\section*{Dill $C$ from molar absorptivity and quantum yield}

\subsection*{Definitions and result}

A photoacid generator (PAG) of the oxime sulfonate type is dispersed in a resist film and exposed at a vacuum wavelength $\lambda$ of 365 nm. Depth $z$ is measured from the top surface of the film. Notation:

\begin{itemize}
\item $P(z,t)$: molar concentration of intact PAG, with uniform initial value $P_0$.
\item $M(z,t)=P(z,t)/P_0$: intact fraction.
\item $I(z,t)$: irradiance inside the film at depth $z$, in W/cm$^2$. The light is one collimated wave travelling along $+z$.
\item $D(z,t)=\int_0^t I(z,t')\,dt'$: local dose, in J/cm$^2$.
\item $\varepsilon$: decadic molar absorptivity of the PAG in the film at $\lambda$.
\item $\phi$: number of PAG molecules photolysed per photon absorbed by the PAG.
\end{itemize}

The Dill parameter $C$ is defined by the first-order law
\begin{equation}
\frac{\partial M}{\partial t}=-C\,I\,M .
\label{eq:dill}
\end{equation}
Since $M$ is a pure number, $C$ has the unit cm$^2$/J. The absorptivity is defined by the transmittance of a layer of thickness $z$ and uniform concentration $P$ in which the PAG alone absorbs:
\begin{equation}
\frac{I(z)}{I(0)}=10^{-\varepsilon P z}.
\label{eq:beer}
\end{equation}

The result to be derived is
\begin{equation}
C=\frac{\ln(10)\,\phi\,\varepsilon}{N_A}\,\frac{\lambda}{hc}.
\label{eq:result}
\end{equation}
This is an equation between quantities. For numerical values, use $1\ \mathrm{L}=10^3\ \mathrm{cm^3}$, so that
\begin{equation}
1\ \frac{\mathrm{L}}{\mathrm{mol\,cm}}=10^3\ \frac{\mathrm{cm^2}}{\mathrm{mol}} .
\end{equation}
With $\varepsilon$ in L/(mol cm), $N_A$ in 1/mol and $\lambda/(hc)$ in 1/J, the numerical value of $C$ in cm$^2$/J is therefore
\begin{equation}
C=\frac{10^3\ln(10)\,\phi\,\varepsilon}{N_A}\,\frac{\lambda}{hc}.
\label{eq:numerical}
\end{equation}

\subsection*{Route 1: survival probability of one molecule}

\textbf{Step 1: cross section.} Give each PAG molecule an absorption cross section $\sigma$. A photon that crosses an area $S$ at a random lateral position is absorbed by a given molecule with probability $\sigma/S$.

Take a layer of area $S$, thickness $z$ and number density $n=N_AP$. It holds $nSz$ molecules at independent random positions. The photon passes all of them with probability
\begin{equation}
\left(1-\frac{\sigma}{S}\right)^{nSz}
\;\longrightarrow\; e^{-n\sigma z}
\qquad (S\to\infty,\ n\ \text{and}\ z\ \text{fixed}).
\label{eq:limit1}
\end{equation}
This probability is the transmittance \eqref{eq:beer}. Equating the exponents gives
\begin{equation}
N_AP\,\sigma z=\ln(10)\,\varepsilon Pz
\quad\Longrightarrow\quad
\sigma=\frac{\ln(10)\,\varepsilon}{N_A}.
\label{eq:sigma}
\end{equation}
The factor $\ln(10)$ enters here, because $\varepsilon$ belongs to a power of 10 and $\sigma$ to a power of $e$.

\textbf{Step 2: survival.} Follow one molecule at depth $z$. One photon carries the energy $hc/\lambda$. While the local dose grows from zero to $D$, the number of photons crossing the area $S$ around the molecule is
\begin{equation}
N=\frac{S D\lambda}{hc}.
\end{equation}
Each photon is absorbed by the molecule with probability $\sigma/S$, and an absorption leads to photolysis with probability $\phi$. A molecule that absorbs without photolysis returns to its initial state before its next absorption. The photons thus act as independent trials with success probability $\phi\sigma/S$, and the molecule survives all of them with probability
\begin{equation}
\left(1-\frac{\phi\sigma}{S}\right)^{SD\lambda/(hc)}
\;\longrightarrow\;
\exp\!\left(-\frac{\phi\sigma\lambda}{hc}\,D\right)
\qquad (S\to\infty,\ D\ \text{fixed}).
\label{eq:limit2}
\end{equation}

\textbf{Step 3: rate law.} The mean intact fraction at depth $z$ equals the survival probability of one molecule there:
\begin{equation}
M(z,t)=\exp\!\left(-\frac{\phi\sigma\lambda}{hc}\,D(z,t)\right).
\label{eq:survival}
\end{equation}
Differentiate with respect to time and use $\partial D/\partial t=I$:
\begin{equation}
\frac{\partial M}{\partial t}=-\frac{\phi\sigma\lambda}{hc}\,I\,M .
\end{equation}
Comparison with \eqref{eq:dill} gives $C=\phi\sigma\lambda/(hc)$. Inserting \eqref{eq:sigma} yields \eqref{eq:result}. The irradiance may vary with time in any way, since \eqref{eq:survival} contains it through the dose alone.

\subsection*{Route 2: photon balance of a bleaching column}

This route uses no cross section and no single-molecule probability. It counts moles of photons and moles of PAG in the whole column above a depth $z$, solves the balance, and reads $C$ from the solution.

\textbf{Step 1: balance.} Let resin and photoproducts be transparent at $\lambda$. The amount of intact PAG per area above $z$ is
\begin{equation}
Q(z,t)=\int_0^z P(z',t)\,dz' .
\end{equation}
Cut the column into thin layers and multiply their transmittances \eqref{eq:beer}. The exponents add, so that
\begin{equation}
I(z,t)=I_0(t)\,10^{-a(z,t)},\qquad a=\varepsilon Q,
\label{eq:column}
\end{equation}
where $I_0$ is the irradiance just inside the top surface. The power absorbed per area above $z$ is $I_0(1-10^{-a})$. One mole of photons carries the energy $N_Ahc/\lambda$, and each mole absorbed removes $\phi$ moles of PAG:
\begin{equation}
\frac{\partial Q}{\partial t}
=-\frac{\phi\lambda}{N_Ahc}\,I_0\left(1-10^{-a}\right).
\label{eq:balance}
\end{equation}
Introduce the entrance dose $E(t)=\int_0^t I_0\,dt'$ and multiply by $\varepsilon$:
\begin{equation}
\frac{\partial a}{\partial E}=-k\left(1-10^{-a}\right),
\qquad k=\frac{\phi\,\varepsilon\lambda}{N_Ahc}.
\label{eq:ode}
\end{equation}

\textbf{Step 2: solution.} Set $y=10^{a}-1$. Then
\begin{equation}
\frac{\partial y}{\partial E}
=\ln(10)\,10^{a}\,\frac{\partial a}{\partial E}
=-\ln(10)\,k\left(10^{a}-1\right)
=-\kappa y,
\qquad \kappa=\ln(10)\,k .
\end{equation}
Hence $y$ decays as $e^{-\kappa E}$. The film is uniform at the start, so $a(z,0)=\varepsilon P_0z$. With $G(z)=10^{\varepsilon P_0z}$,
\begin{equation}
10^{a}=1+(G-1)\,e^{-\kappa E}.
\label{eq:solution}
\end{equation}

\textbf{Step 3: local quantities.} The irradiance follows from \eqref{eq:column}:
\begin{equation}
\frac{I}{I_0}=10^{-a}=\frac{e^{\kappa E}}{e^{\kappa E}+G-1}.
\label{eq:localI}
\end{equation}
The intact fraction follows from $\partial a/\partial z=\varepsilon P=\varepsilon P_0M$. With $\partial G/\partial z=\ln(10)\,\varepsilon P_0G$,
\begin{equation}
M=\frac{1}{\varepsilon P_0}\frac{\partial a}{\partial z}
=\frac{G\,e^{-\kappa E}}{1+(G-1)e^{-\kappa E}}
=\frac{G}{e^{\kappa E}+G-1}.
\label{eq:localM}
\end{equation}

\textbf{Step 4: rate law.} Differentiate \eqref{eq:localM} at fixed $z$:
\begin{equation}
\frac{\partial M}{\partial E}
=-\kappa\,\frac{e^{\kappa E}}{e^{\kappa E}+G-1}\,
\frac{G}{e^{\kappa E}+G-1}
=-\kappa\,\frac{I}{I_0}\,M .
\end{equation}
Multiplication by $\partial E/\partial t=I_0$ gives $\partial M/\partial t=-\kappa IM$. This is \eqref{eq:dill} with
\begin{equation}
C=\kappa=\ln(10)\,k=\frac{\ln(10)\,\phi\,\varepsilon}{N_A}\,\frac{\lambda}{hc},
\end{equation}
the same at every depth and every dose. The factor $\ln(10)$ enters here through the derivative of $10^{a}$.

\subsection*{The two solutions coincide}

Route 1 gives $M=e^{-CD}$ in terms of the local dose, and route 2 gives \eqref{eq:localM} in terms of the entrance dose. Integrate \eqref{eq:localI} over $E$ with $\kappa=C$:
\begin{equation}
D(z)=\int_0^E\frac{e^{CE'}\,dE'}{e^{CE'}+G-1}
=\frac1C\ln\frac{e^{CE}+G-1}{G}.
\label{eq:localdose}
\end{equation}
Therefore $e^{-CD}=G/(e^{CE}+G-1)$, which is \eqref{eq:localM}.

For a film of thickness $d$, \eqref{eq:solution} also gives the internal transmittance $T=10^{-a(d)}$. Since $1/T-1=y(d)$,
\begin{equation}
\ln\!\left(\frac1{T(E)}-1\right)=\ln\!\left(\frac1{T(0)}-1\right)-CE .
\label{eq:line}
\end{equation}
The left side plotted against $E$ is a straight line of slope $-C$.

\subsection*{Numbers for a model PAG}

The following parameters are assumed and describe a model, not a particular compound: $\varepsilon$ = 5000 L/(mol cm), $\phi$ = 0.2, $P_0$ = 0.2 mol/L, $d$ = 5000 nm. The entrance dose is set to 0.1 J/cm$^2$.

\begin{center}
\begin{tabular}{lll}
Quantity & Source & Value \\ \hline
photon energy & $hc/\lambda$ & 3.40 eV \\
cross section $\sigma$ & \eqref{eq:sigma} & 0.191 \AA$^2$ \\
Dill $C$ & \eqref{eq:numerical} & 7.03 cm$^2$/J \\
local dose for $M=1/2$ & $\ln(2)/C$ & 0.0987 J/cm$^2$ \\
$M$ at the top & \eqref{eq:localM}, $z=0$ & 0.495 \\
$M$ at the bottom & \eqref{eq:localM}, $z=d$ & 0.756 \\
$M$ averaged over depth & $a(d,E)/a(d,0)$ & 0.632 \\
$T$ before exposure & $10^{-\varepsilon P_0d}$ & 0.316 \\
$T$ after exposure & \eqref{eq:solution} & 0.483 \\
\end{tabular}
\end{center}

The bottom of the film keeps more intact PAG than the top, because it receives a smaller local dose: 0.0398 J/cm$^2$ from \eqref{eq:localdose}. The constant $C$ is the same at both places. Inserting the two transmittances into \eqref{eq:line} returns $C$ = 7.03 cm$^2$/J.

Using $\varepsilon$ in place of $\ln(10)\,\varepsilon$ would make $C$ too small by the factor 2.30. If a tabulated absorptivity is already Napierian, it equals $\ln(10)\,\varepsilon$ and replaces that product in \eqref{eq:result}.

\subsection*{What each route assumes}

\textbf{Both routes}
\begin{itemize}
\item One absorbed photon acts on one PAG molecule. There is no chain reaction, no sensitisation by other absorbers and no two-photon step.
\item $\phi$ does not depend on irradiance, depth or conversion.
\item $\phi$ counts loss of PAG. If a photolysed molecule yields an acid molecule with constant probability $\eta$, the acid concentration before any loss is $\eta P_0(1-M)$. The factor $\eta$ then scales the acid yield and does not enter $C$.
\item PAG molecules do not move between depths during exposure.
\item The light is monochromatic and travels as a single wave, without reflection at the bottom of the film.
\item $\varepsilon$ is the value in the film at the exposure wavelength, and it stays the same for the surviving molecules.
\end{itemize}

\textbf{Route 1 in addition}
\begin{itemize}
\item Photon positions are random and independent, and so are the lateral positions of the molecules. This permits the products in \eqref{eq:limit1} and \eqref{eq:limit2}.
\item All molecules have the same $\sigma$, and an excited molecule that is not photolysed returns to its initial state before it absorbs again.
\item $M$ is a mean over many molecules.
\end{itemize}
Route 1 takes $I(z,t)$ as given. Resin and photoproducts may therefore absorb during exposure: they change $I$ and $D$, but not the step from $D$ to $M$. Transparency of the host is used in the definition of $\varepsilon$ alone.

\textbf{Route 2 in addition}
\begin{itemize}
\item Resin and photoproducts are transparent at $\lambda$. Otherwise $I_0(1-10^{-a})$ with $a=\varepsilon Q$ is not the power absorbed by the PAG, and \eqref{eq:balance} fails.
\item The PAG is distributed uniformly before exposure. This fixes $G(z)$.
\item Concentration is a smooth function of depth, so that $\partial a/\partial z$ exists.
\end{itemize}
Route 2 needs no statement about the paths of single photons or the cross sections of single molecules. It uses the measured form of absorption, \eqref{eq:beer}, and a count of moles.

\textbf{A test of the common premise on $\varepsilon$.} Let the molecules be frozen in random orientations, and let the light be linearly polarised. Each molecule absorbs through one linear transition dipole at angle $\theta$ to the electric field, with probability proportional to $\cos^2\theta$. For random orientations $x=|\cos\theta|$ is uniform on $[0,1]$, and the mean of $x^2$ is $1/3$. The cross section is then $3x^2\sigma$, where $\sigma$ is the mean \eqref{eq:sigma}. Applying \eqref{eq:survival} to each orientation gives
\begin{equation}
M_{\mathrm{frozen}}=\int_0^1 e^{-3x^2CD}\,dx .
\label{eq:frozen}
\end{equation}
The slope at $D=0$ is $-C$, as in \eqref{eq:result}. At $CD=1$ the intact fraction is 0.504, against 0.368 for equal cross sections. The survivors at that dose have a mean cross section of 0.451 $\sigma$, since the strongly absorbing orientations are depleted first. With frozen orientations, \eqref{eq:result} thus gives the initial rate constant, while the first-order law \eqref{eq:dill} with constant $C$ requires the surviving molecules to keep the same mean absorptivity.

Frozen random orientations in linearly polarised light are compared with equal cross sections in the figure, which shows the intact fraction on a logarithmic scale against the scaled local dose $CD$. Both curves start with the same slope, but only equal cross sections give a straight line. The frozen curve flattens as the strongly absorbing orientations are depleted, so the gap between the two widens with dose.

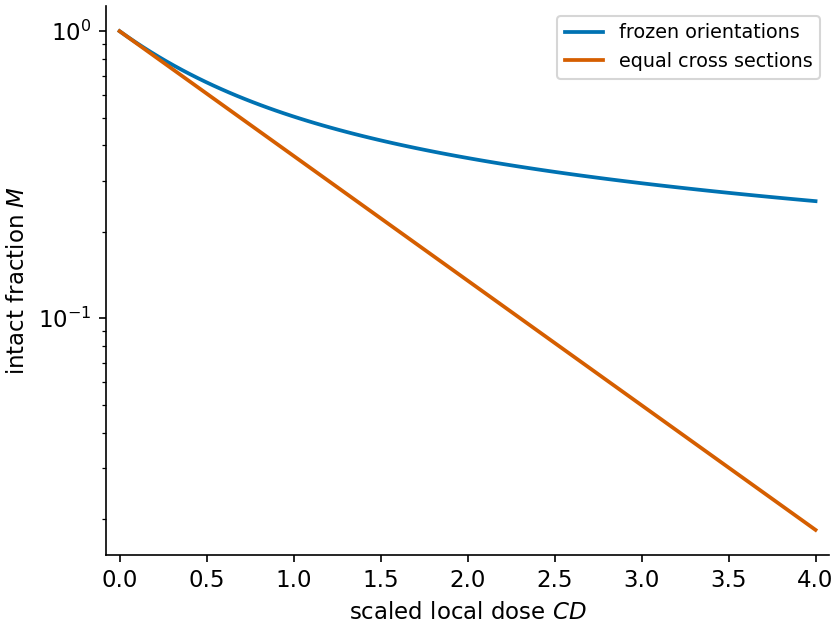

